Chimney limit for uniformly heated vertical boards

A stack of vertical boards stands in a dielectric liquid. Two facing boards bound a channel of gap S and height L, and each of the two walls releases the same uniform heat flux q into the liquid. The warm liquid rises and draws cool liquid in at the bottom. In a sufficiently narrow channel the flow speed is set by a balance of buoyancy and wall friction over the full height, and the temperature rise at the top follows from that speed.

1. Premises and conventions

The coordinate x points upward from the inlet at x = 0 to the exit at x = L. The coordinate y runs across the gap from the midplane, with the walls at y = ±S/2. The boards are wide in the third direction, so the problem is two-dimensional. The velocity components along x and y are u and v. The liquid outside the channel has the uniform temperature T₀ and the density ρ₀, and θ = T − T₀ is the local temperature rise.

The premises are these.

(a) The flow is steady and laminar, and u = v = 0 at the walls.
(b) The density varies in the weight term alone, as ρ = ρ₀(1 − βθ) with β > 0. This requires βθ ≪ 1. The kinematic viscosity ν, the viscosity μ = ρ₀ν, the conductivity k and the specific heat c are constant, and α = k/(ρ₀c) is the thermal diffusivity.
(c) The channel is slender, S ≪ L, so the pressure is uniform across the gap, and viscous stresses and heat conduction along x are dropped.
(d) Inertia is dropped against friction.
(e) Liquid enters at T₀. The pressure at both ends equals that of the outside liquid at the same height.
(f) All the heat q reaches the liquid, and viscous heating is left out.

Section 6 turns the conditions behind (c) and (d) into inequalities for the final result.

The exit temperature rise ΔT is the bulk rise, that is, the velocity-weighted mean of θ at x = L. The Nusselt number and the Rayleigh number are defined by

Nu = qS/(kΔT),  Ra = gβqS⁵/(ανkL).  (1)

Here q is the flux from one wall, S is the full gap, and g is the gravitational acceleration.

2. Heat balance

The energy equation under the premises is

ρ₀c(u ∂θ/∂x + v ∂θ/∂y) = k ∂²θ/∂y².

Continuity, ∂u/∂x + ∂v/∂y = 0, allows the left side to be written as ρ₀c[∂(uθ)/∂x + ∂(vθ)/∂y]. Integrate across the gap. The term with v vanishes because v = 0 at the walls. The right side gives the heat entering from both walls, since k ∂θ/∂y is q at y = S/2 and −q at y = −S/2. Hence

d/dx ∫ρ₀c uθ dy = 2q.  (2)

Define the mean speed U and the bulk rise θ_b by

US = ∫u dy,  θ_b = (1/(US)) ∫uθ dy.

Integrating the continuity equation across the gap shows that U does not depend on x. Equation (2) then integrates from the inlet, where θ_b = 0, to

θ_b(x) = 2qx/(ρ₀cUS),  ΔT = θ_b(L) = 2qL/(ρ₀cUS).  (3)

The bulk temperature thus rises linearly with height, whatever the shape of the velocity profile. Inserting ΔT into the definition of Nu, and using k = ρ₀cα, gives

Nu = US²/(2αL).  (4)

This relation uses the heat balance alone. The force balance has to supply U.

3. Force balance

Let P be the pressure in the channel minus the outside pressure at the same height. The outside pressure falls with height at the rate ρ₀g. Subtracting it from the vertical momentum equation leaves

0 = −dP/dx + μ ∂²u/∂y² + ρ₀gβθ.  (5)

The last term is the buoyancy per volume. To obtain the friction without guessing the profile, multiply (5) by the weight

w(y) = (3/2)(1 − 4y²/S²)

and integrate across the gap. The weight has three properties: it vanishes at the walls, its integral over the gap is S, and its second derivative is −12/S². Two integrations by parts give

∫w ∂²u/∂y² dy = [w ∂u/∂y − u dw/dy] + ∫u d²w/dy² dy.

The bracket is zero because both w and u vanish at the walls. The remaining integral is −(12/S²)US. Dividing the weighted equation by S therefore gives

dP/dx = −12μU/S² + ρ₀gβθ̂,  θ̂ = (1/S) ∫wθ dy.  (6)

The first term on the right is the Poiseuille pressure gradient. It appears here for any profile u that obeys (5), provided that the buoyancy is evaluated with the weighted temperature θ̂.

Integrate (6) over the height. Since P(0) = P(L) = 0, the left side vanishes, and

12μUL/S² = ρ₀gβ ∫θ̂ dx, with x from 0 to L.  (7)

4. Replacing the weighted temperature by the bulk temperature

The heat balance supplies θ_b, while the force balance needs θ̂. Their difference is

θ_b − θ̂ = (1/S) ∫(u/U − w)θ dy = (1/S) ∫(u/U − w)(θ − θ_b) dy.  (8)

The second form follows because u/U and w have the same integral S, so a temperature uniform across the gap contributes nothing. The difference is thus a product of two deviations: that of the velocity from the Poiseuille shape and that of the temperature from its bulk value.

The temperature deviation is of order qS/k, because a flux of order q is conducted over a distance of order S. Near the inlet the heated layers are thinner than the gap, and the deviation is again at most of this order.

For the velocity deviation, insert (6) into (5) and use d²w/dy² = −12/S². The result is

μ ∂²(u − Uw)/∂y² = −ρ₀gβ(θ − θ̂).  (9)

Two integrations over a distance of order S show that u/U − w is of order ρ₀gβ(qS/k)S²/(μU). If θ̂ is replaced by θ_b in (7), the height integral is ΔT L/2, and the balance gives ρ₀gβS²/(μU) = 24/ΔT. The velocity deviation is then of order (qS/k)/ΔT = Nu, apart from a numerical factor.

By (8), the difference θ_b − θ̂ is of order Nu · qS/k, which is Nu²ΔT. The replacement is therefore consistent when Nu → 0, and the relative error from the changed profile is of second order in Nu. Section 7 confirms this with a solution in which velocity and temperature are coupled.

5. The chimney limit

With θ̂ replaced by θ_b, the height integral in (7) is

∫θ_b dx = ΔT L/2.

The factor 1/2 arises because the liquid enters at T₀ and warms linearly: the mean driving temperature is half the exit rise. Equation (7) becomes

12μUL/S² = ρ₀gβΔT L/2, or U = gβS²ΔT/(24ν).  (10)

Substitute ΔT from (3):

U² = gβqLS/(12νρ₀c).  (11)

Now square (4) and insert (11):

Nu² = U²S⁴/(4α²L²) = gβqS⁵/(48α²νρ₀cL).

Since αρ₀c = k, one factor α in the denominator combines with ρ₀c, and

Nu = qS/(kΔT) = [gβqS⁵/(48ανkL)]^(1/2) = (Ra/48)^(1/2).  (12)

This is the chimney limit for equal uniform fluxes on both walls. Solved for the exit rise, it reads

ΔT = [48ανLq/(gβkS³)]^(1/2).  (13)

At fixed properties and geometry, ΔT grows as q^(1/2). A fourfold flux doubles the exit rise, because by (11) it also doubles the flow speed. The rise grows as L^(1/2) and as S^(−3/2), so halving the gap multiplies it by 2^(3/2).

The reference height enters the coefficient. At mid-height the bulk rise is ΔT/2, so a Nusselt number based on that rise is twice the one in (12) and equals (Ra/12)^(1/2).

The pressure distribution also follows. By (10) the friction gradient is ρ₀gβΔT/2, and the local buoyancy is ρ₀gβΔT x/L. Integrating (6) from the inlet gives

P(x) = −ρ₀gβΔT x(L − x)/(2L).  (14)

The pressure inside the channel lies below the outside pressure at the same height. The deficit is largest at mid-height, where it is ρ₀gβΔT L/8. In the lower half friction exceeds buoyancy, and in the upper half buoyancy exceeds friction.

6. Conditions and the exit wall temperature

Equation (4), written as U = 2αL Nu/S², expresses the conditions in terms of Nu.

Transverse conduction. Heat diffuses across the gap in a time of order S²/α, and the liquid spends the time L/U in the channel. The ratio of the two is US²/(αL) = 2Nu. When 2Nu ≪ 1, the temperature profile is developed over nearly the full height.

Axial conduction. The conducted flux is of order kΔT/L and the convected flux is of order ρ₀cUΔT. Their ratio is α/(UL) = (S/L)²/(2Nu), which must be small.

Inertia. Pressure changes due to acceleration are of order ρ₀U², and the friction pressure is 12μUL/S². Their ratio is US²/(12νL) = Nu/(6Pr), with Pr = ν/α, and must be small.

The first two conditions together define the window

(S/L)² ≪ 2Nu ≪ 1.  (15)

A narrow gap thus has to remain wide enough for convection to carry the heat along the channel.

The boards themselves are hotter than the bulk liquid. In the developed region θ = θ_b(x) + f(y), and at leading order u = Uw. With η = 2y/S the velocity is u = (3/2)U(1 − η²). The energy equation with dθ_b/dx = 2q/(ρ₀cUS) becomes

k d²f/dy² = (2q/S)(u/U).

Integrating from the midplane, where the flux is zero by symmetry, gives

k df/dy = q(3η − η³)/2,

which equals q at the wall, as required. A second integration gives

f(η) − f(0) = (qS/k)(6η² − η⁴)/16.

At the wall this is (5/16)qS/k. Its velocity-weighted mean is

(qS/k) ∫(3/2)(1 − η²)(6η² − η⁴)/16 dη = (39/560)qS/k, with η from 0 to 1.

The wall therefore exceeds the bulk by (5/16 − 39/560)qS/k = (17/70)qS/k. The exit rise of the wall is

ΔT_w = ΔT + (17/70)qS/k = (qS/k)[(48/Ra)^(1/2) + 17/70].  (16)

The second term divided by the first is (17/70)Nu. It vanishes in the chimney limit, where the wall-based and the bulk-based exit Nusselt numbers coincide. Equation (16) keeps this first correction consistently within premises (a) to (f), because Section 4 showed that the change of the velocity profile affects ΔT at relative order Nu² alone.

7. Check with coupled velocity and temperature

Keep the developed form θ = θ_b(x) + f(y), but let the buoyancy change the velocity profile. Averaging (5) over the height, with P equal at the two ends, gives

μ d²u/dy² = −ρ₀gβ(ΔT/2 + f).

Introduce G(η) = (ΔT/2 + f)/(qS/(2k)), and let primes denote derivatives with respect to η. The energy equation becomes G″ = u/U, and the averaged momentum equation becomes

G⁗ = −λG,  λ = gβqS³/(8νkU) = Ra/(16Nu),  (17)

where (4) was used in the last step. Symmetry gives G′(0) = G‴(0) = 0. At the wall, G″(1) = 0 because u = 0, and G′(1) = 1 because the flux is q. By the definition of the bulk temperature, the velocity-weighted mean of f is zero. Since G″ integrates to G′(1) = 1 over the half-gap, this condition reads

1/Nu = ∫G″G dη, with η from 0 to 1.  (18)

Set λ = 4b⁴, with 0 < b < π/2. The symmetric solution with G″(1) = 0 is

G = C[cosh(bη) cos(bη) + tanh(b) tan(b) sinh(bη) sin(bη)],

and G′(1) = 1 fixes C. For a given λ, (18) yields Nu and (17) yields Ra = 16λNu. The chimney law (12) is equivalent to Nu = λ/3. The illustration below compares the two.

8. Illustration: boards in a dielectric liquid

Take smooth vertical boards of height 200 mm with gaps of 1 mm, and let each wall release 100 W/m² into the liquid. The gravitational acceleration is 9.81 m/s². The liquid is a model dielectric with assumed constant properties: conductivity 0.13 W/(m K), kinematic viscosity 10⁻⁵ m²/s, density 850 kg/m³, specific heat 2000 J/(kg K) and expansion coefficient 8 × 10⁻⁴ K⁻¹. The results belong to this model liquid.

The thermal diffusivity is α = k/(ρ₀c) = 7.65 × 10⁻⁸ m²/s. The definitions and the chimney law give

Ra = 0.0395,
Nu = (Ra/48)^(1/2) = 0.0287.

The temperature scale qS/k is 0.769 K. Dividing it by Nu gives the exit bulk rise

ΔT = 26.8 K.

The mean speed from (11) is 0.877 mm/s. The buoyancy pressure ρ₀gβΔT L/2, which equals the friction pressure, is 17.9 Pa.

The wall exceeds the bulk liquid by (17/70)qS/k = 0.187 K, so the exit rise of the boards is 27.0 K.

The conditions are checked with the same numbers. The ratio of diffusion time to transit time is 2Nu = 0.0574. The axial conduction ratio is 4.4 × 10⁻⁴, the inertia ratio is 3.7 × 10⁻⁵, and βΔT is 0.021. All four lie below one tenth.

For the coupled solution of Section 7, set λ = 3Nu with the value of Nu above. The Nusselt number from (18) and the value (Ra/48)^(1/2), formed with Ra = 16λNu of that solution, have a relative difference of 1.4 × 10⁻⁶.

With the same liquid and boards, a flux of 400 W/m² per wall would raise the exit bulk temperature by 53.6 K according to (13): four times the heat, twice the temperature rise.

How much hotter does the liquid leave the channel when the gap is made narrower? The plot shows ΔT from (13) against S for the same liquid and a board height of 200 mm, at fluxes of 25 W/m² and 100 W/m² per wall. Both curves steepen towards narrow gaps: at the larger flux, halving the gap from 1 mm to 0.5 mm raises ΔT from 26.8 K to 75.9 K, and at every gap the larger flux gives twice the rise of the smaller one.

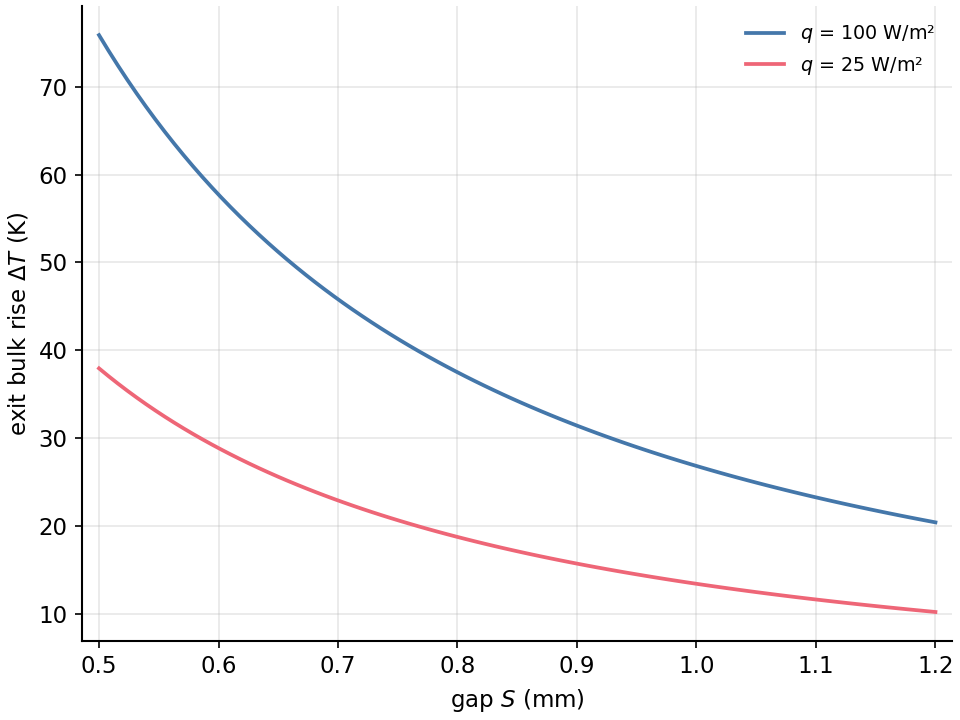

